\section*{Premises}

I consider a particle of mass $m$ that moves freely along $x$ and is confined in the transverse coordinate $y$, which may have one component or two. A point scatterer sits at $x=0$, $y=y_0$:
\begin{equation}
H=-\frac{\hbar^2}{2m}\frac{\partial^2}{\partial x^2}+H_\perp+V,
\qquad V=\gamma\,\delta(x)\,\delta(y-y_0).
\end{equation}
The strength $\gamma$ is real and nonzero, and $\gamma<0$ means attraction. The transverse Hamiltonian $H_\perp$ has orthonormal eigenfunctions $\chi_n(y)$ with eigenvalues $E_n$, the channel thresholds. The dependence on time $\tau$ is $e^{-iE\tau/\hbar}$, so $e^{ikx}$ with $k>0$ travels to the right.

The matrix element of $V$ between modes $n$ and $n'$ is $\gamma\,\delta(x)\,\chi_n^*(y_0)\chi_{n'}(y_0)$. A mode with $\chi_n(y_0)=0$ therefore couples to no other mode, whatever its threshold. I leave such modes out of the numbering, and from here on ``mode'' and ``threshold'' refer to those with $\chi_n(y_0)\neq0$. I make three further assumptions.

\begin{enumerate}
\item The model is $H$ projected on the lowest $N$ modes, with $N\ge2$ finite and $E_1<E_2<\dots<E_N$.
\item The energy lies in the window $E_1<E<E_2$, so mode 1 is open and modes $2,\dots,N$ are closed.
\item A wave of unit amplitude arrives from the left in mode 1. The scattered wave is outgoing in mode 1 and decays in the closed modes.
\end{enumerate}

I define the positive wave number and decay constants, and the couplings, by
\begin{equation}
k_1=\frac{\sqrt{2m(E-E_1)}}{\hbar},\qquad
\kappa_n=\frac{\sqrt{2m(E_n-E)}}{\hbar}\quad(n\ge2),\qquad
g_n=\frac{2m\gamma}{\hbar^2}\,|\chi_n(y_0)|^2 .
\label{eq:defs}
\end{equation}
Each $g_n$ is an inverse length with the sign of $\gamma$.

\section*{Coupled equations and matching}

I expand the wave function in the retained modes and give its value at the scatterer a name:
\begin{equation}
\psi(x,y)=\sum_{n=1}^N\psi_n(x)\chi_n(y),\qquad
\Psi=\psi(0,y_0)=\sum_{n=1}^N\psi_n(0)\chi_n(y_0).
\label{eq:expand}
\end{equation}
Multiplying $H\psi=E\psi$ by $\chi_n^*(y)$ and integrating over $y$ gives, by orthonormality,
\begin{equation}
-\frac{\hbar^2}{2m}\psi_n''(x)+\gamma\,\chi_n^*(y_0)\,\Psi\,\delta(x)=(E-E_n)\,\psi_n(x).
\label{eq:coupled}
\end{equation}
All channels are driven by the same number $\Psi$, so the problem will reduce to one linear equation.

Each $\psi_n$ is continuous at $x=0$, because a step would put a term $\delta'(x)$ into $\psi_n''$ with nothing in \eqref{eq:coupled} to balance it. Integrating \eqref{eq:coupled} over a shrinking interval around $x=0$ removes the right-hand side and leaves
\begin{equation}
\psi_n'(0^+)-\psi_n'(0^-)=\frac{2m\gamma}{\hbar^2}\,\chi_n^*(y_0)\,\Psi .
\label{eq:jump}
\end{equation}

For $x\neq0$ the channels are free. The continuous solutions that obey the third assumption are
\begin{equation}
\psi_1(x)=e^{ik_1x}+r\,e^{ik_1|x|},\qquad
\psi_n(x)=b_n\,e^{-\kappa_n|x|}\quad(n\ge2).
\label{eq:ansatz}
\end{equation}
Reading off $\psi_1$ on the two sides identifies $r$ as the reflection amplitude and $t=1+r=\psi_1(0)$ as the transmission amplitude. The slope of $\psi_1$ jumps by $2ik_1r$ and that of a closed channel by $-2\kappa_nb_n$. Condition \eqref{eq:jump} thus gives
\begin{equation}
r=\frac{2m\gamma}{\hbar^2}\,\frac{\chi_1^*(y_0)\,\Psi}{2ik_1},\qquad
b_n=-\frac{2m\gamma}{\hbar^2}\,\frac{\chi_n^*(y_0)\,\Psi}{2\kappa_n}.
\label{eq:amps}
\end{equation}

\section*{The transmission amplitude}

The amplitudes \eqref{eq:amps} must reproduce the $\Psi$ that generates them. I insert $\psi_1(0)=1+r$ and $\psi_n(0)=b_n$ into \eqref{eq:expand}. Each factor $\chi_n^*(y_0)$ combines with $\chi_n(y_0)$ to form $g_n$, and $1/i=-i$, so
\begin{equation}
\Psi=\chi_1(y_0)-iu\,\Psi-C\,\Psi,\qquad
u=\frac{g_1}{2k_1},\qquad
C=\sum_{n=2}^N\frac{g_n}{2\kappa_n}.
\label{eq:self}
\end{equation}
Both $u$ and $C$ are real and $u\neq0$. Hence $1+C+iu$ has no zero in the window, and \eqref{eq:self} has the unique solution
\begin{equation}
\Psi=\frac{\chi_1(y_0)}{1+C+iu}.
\label{eq:Psi}
\end{equation}
Putting this into \eqref{eq:amps} and using $t=1+r$, I obtain
\begin{equation}
r=\frac{-iu}{1+C+iu},\qquad
\boxed{\,t=\frac{1+C}{1+C+ig_1/(2k_1)}\,}
\label{eq:t}
\end{equation}
for any real nonzero $\gamma$, under the three assumptions above.

The incident, reflected and transmitted waves share the wave number $k_1$, and a real decaying exponential times a constant carries no current. The probabilities are therefore
\begin{equation}
T=|t|^2=\frac{(1+C)^2}{(1+C)^2+u^2},\qquad
R=|r|^2=\frac{u^2}{(1+C)^2+u^2},
\label{eq:TR}
\end{equation}
and $T+R=1$ confirms that flux is conserved. Where $1+C\neq0$ I can also write
\begin{equation}
t=\frac{1}{1+ig_{\rm eff}/(2k_1)},\qquad g_{\rm eff}=\frac{g_1}{1+C}.
\end{equation}
With $C=0$ this is the amplitude of a single channel with coupling $g_1$. The whole effect of the closed channels on $t$ is thus to replace $g_1$ by the energy-dependent coupling $g_{\rm eff}$.

\section*{The edges of the window}

As $E\to E_1$ from above, $C$ stays finite while $|u|$ diverges, so $T\to0$ for either sign of $\gamma$.

As $E\to E_2$ from below, $\kappa_2\to0$. I separate the singular term of $C$:
\begin{equation}
C=\frac{g_2}{2\kappa_2}+B(E),\qquad B(E)=\sum_{n=3}^N\frac{g_n}{2\kappa_n},
\label{eq:split}
\end{equation}
with $B=0$ for $N=2$. Since $E_3>E_2$, the remainder $B$ is finite at $E_2$. Multiplying the numerator and denominator of $R$ by $4\kappa_2^2$ gives
\begin{equation}
R=\frac{(g_1\kappa_2/k_1)^2}{\left[g_2+2\kappa_2(1+B)\right]^2+(g_1\kappa_2/k_1)^2}.
\end{equation}
The denominator tends to $g_2^2\neq0$, and $\kappa_2^2/k_1^2=(E_2-E)/(E-E_1)$ by \eqref{eq:defs}. Therefore
\begin{equation}
1-T=\left(\frac{g_1}{g_2}\right)^2\frac{E_2-E}{E_2-E_1}\,\left[1+O(\kappa_2)\right].
\label{eq:edge}
\end{equation}
Transmission becomes perfect at the next threshold, for attraction and repulsion alike. The limiting slope is independent of $\gamma$, which cancels in $g_1/g_2$.

The wave function shows the mechanism. From \eqref{eq:Psi} and \eqref{eq:amps}, in this limit
\begin{equation}
\Psi\to0,\qquad b_2\to-\frac{\chi_1(y_0)}{\chi_2(y_0)},\qquad b_n\to0\quad(n\ge3).
\end{equation}
Mode 2 cancels the incident wave at the position of the scatterer, and a contact potential does not act on a wave that vanishes there.

\section*{The transmission zero}

By \eqref{eq:TR}, $T$ vanishes inside the window if and only if $1+C=0$. For repulsion $C>0$, so there is no such zero. For attraction I use $d\kappa_n/dE=-m/(\hbar^2\kappa_n)$ to find
\begin{equation}
\frac{dC}{dE}=\frac{m}{2\hbar^2}\sum_{n=2}^N\frac{g_n}{\kappa_n^3}<0 .
\end{equation}
Thus $C$ falls continuously and strictly from the negative value $C(E_1)$ to $-\infty$ at $E_2$. By the intermediate value theorem it passes through $-1$ at a single energy $E_0$ inside the window if
\begin{equation}
|C(E_1)|=\sum_{n=2}^N\frac{\hbar\,|g_n|}{2\sqrt{2m(E_n-E_1)}}<1 .
\label{eq:cond}
\end{equation}
If the attraction is too strong for \eqref{eq:cond}, then $C<-1$ throughout the window and there is no zero inside it.

To locate $E_0$, I write $C=-1$ with \eqref{eq:split} as $|g_2|/(2\kappa_2)=1-|B(E_0)|$. Solving for $\kappa_2$ and using $E_2-E_0=\hbar^2\kappa_2^2/(2m)$ gives
\begin{equation}
E_2-E_0=\frac{\Delta}{\left(1-|B(E_0)|\right)^2},\qquad
\Delta=\frac{\hbar^2g_2^2}{8m}.
\end{equation}
Each term of $|B|$ grows with $E$, so $0\le|B(E_0)|\le|B(E_2)|$. When \eqref{eq:cond} holds and $|B(E_2)|<1$, it follows that
\begin{equation}
\Delta\le E_2-E_0\le\frac{\Delta}{\left(1-|B(E_2)|\right)^2}.
\label{eq:bounds}
\end{equation}
As $\gamma\to0^-$ at fixed $N$, both conditions are met and $B(E_2)$ is proportional to $\gamma$, so $E_2-E_0=\Delta\,[1+O(\gamma)]$. For weak attraction the zero therefore lies just below the threshold, at a distance of order $\gamma^2$. Across that distance $T$ rises from 0 to 1.

To interpret $E_0$, I delete mode 1 and look for a bound state of the closed channels alone. The expression for $b_n$ in \eqref{eq:amps} still holds, and self-consistency now reads $\Psi=-C\Psi$. Since $\Psi=0$ makes every $b_n$ vanish, a bound state exists if and only if $1+C=0$. The transmission zero thus coincides with the bound state of the closed channels, and with the pole of $g_{\rm eff}$. In the full problem at this energy $r=-1$, so $\psi_1=2i\sin k_1x$ for $x<0$ and $\psi_1=0$ for $x>0$.

\section*{Two caesium atoms in a harmonic waveguide}

I model two Cs atoms of mass $M$ in an axially symmetric harmonic guide of angular frequency $\omega$, interacting through $\gamma\,\delta^3(\mathbf r_1-\mathbf r_2)$. I assume that they carry different internal labels, which the trap and the interaction leave unchanged and do not depend on. The atoms are then distinguishable, and transmission means that they pass each other.

With the two-component transverse coordinates $Y=(y_1+y_2)/2$ and $y=y_1-y_2$, the trap energy is
\begin{equation}
\tfrac12M\omega^2\left(|y_1|^2+|y_2|^2\right)=M\omega^2|Y|^2+\tfrac12\,\frac{M}{2}\,\omega^2|y|^2 .
\end{equation}
The kinetic energy separates likewise, with reduced mass $m=M/2$. The relative motion is therefore the problem solved above, with $y_0=0$ and $H_\perp$ a two-dimensional oscillator of frequency $\omega$.

Oscillator states with nonzero angular momentum vanish on the axis and drop out. In terms of the Laguerre polynomials $L_j$, the remaining ones are
\begin{equation}
\chi_n(y)=\frac{L_{n-1}(|y|^2/a^2)}{\sqrt\pi\,a}\,e^{-|y|^2/(2a^2)},\qquad
E_n=(2n-1)\hbar\omega,\qquad a=\sqrt{\frac{\hbar}{m\omega}} .
\end{equation}
Because $L_j(0)=1$, all couplings are equal. I define a length $\ell$ by $\gamma=2\pi\hbar^2\ell/m$, which gives $g_n=4\ell/a^2$, and a reduced energy $\varepsilon=(E-E_1)/(2\hbar\omega)$, which runs from 0 to 1 across the window. Then $k_1=2\sqrt\varepsilon/a$ and $\kappa_n=2\sqrt{n-1-\varepsilon}/a$, so
\begin{equation}
u=\frac{\ell}{a\sqrt\varepsilon},\qquad
C=\frac{\ell}{a}\sum_{j=1}^{N-1}\frac{1}{\sqrt{j-\varepsilon}},\qquad
\Delta=2\hbar\omega\,\frac{\ell^2}{a^2}.
\label{eq:guide}
\end{equation}
The sum exceeds $\int_1^N dj/\sqrt j=2(\sqrt N-1)$, so $|C|$ grows without bound with $N$ at fixed $\ell$. The model is consequently specified by $\ell$ and $N$ together.

I take $M$ = 132.905 amu as given and assume $\omega/2\pi$ = 20 kHz, $N$ = 10 and $|\ell|$ = 10 nm. The numbers that follow belong to this model and are not measured properties of caesium. The oscillator length is $a$ = 87.2 nm, so $|\ell|/a$ = 0.115, and the window has width $(E_2-E_1)/h$ = 40 kHz, where $h=2\pi\hbar$.

For attraction, condition \eqref{eq:cond} requires $|\ell|$ to be less than 18.5 nm. It is met here, with $|C(E_1)|$ = 0.539. Solving $1+C=0$ numerically gives $\varepsilon_0$ = 0.9483, so the zero lies $(E_2-E_0)/h$ = 2.07 kHz below the threshold. With $|B(E_2)|$ = 0.501, the bounds \eqref{eq:bounds} are 0.526 kHz and 2.11 kHz, and they enclose this value. Equations \eqref{eq:TR} and \eqref{eq:guide} give the following transmission probabilities.

\begin{center}
\begin{tabular}{ccc}
\hline
$\varepsilon$ & $T$ for $\ell<0$ & $T$ for $\ell>0$\\
\hline
0.1 & 0.6049 & 0.9482\\
0.5 & 0.8468 & 0.9901\\
0.9 & 0.5954 & 0.9958\\
$\varepsilon_0$ & 0 & 0.9965\\
0.99 & 0.9692 & 0.9981\\
0.999 & 0.9987 & 0.9995\\
\hline
\end{tabular}
\end{center}

At $\varepsilon_0$ the attracting atoms are totally reflected, while atoms that repel with the same strength pass each other with probability 0.9965. For both signs $(1-T)/(1-\varepsilon)\to1$ as $\varepsilon\to1$, which is \eqref{eq:edge} with $g_1=g_2$.

How much does the sign of the interaction matter just below the second threshold? The plot shows $T$ in the upper part of the window for both signs, with $|\ell|/a$ = 0.115 and $N$ = 10, together with the single-channel result ($C=0$), which is the same for both and stays close to 1. With repulsion the closed channels raise $T$ only slightly, whereas with attraction they drive it to zero at $\varepsilon_0$ = 0.9483, from where it climbs to 1 at the threshold.

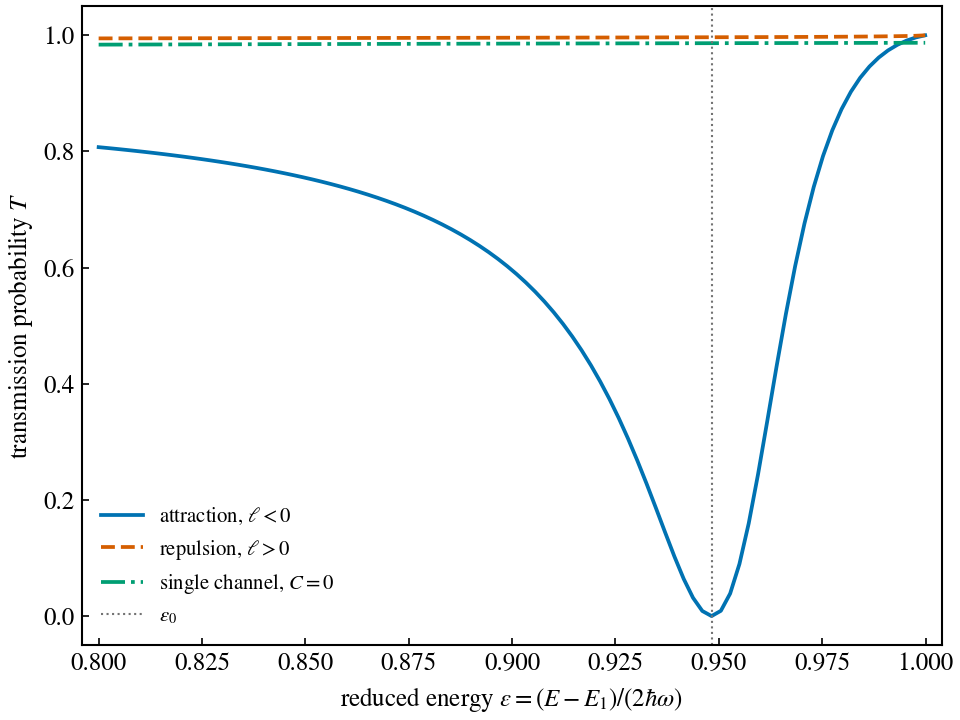

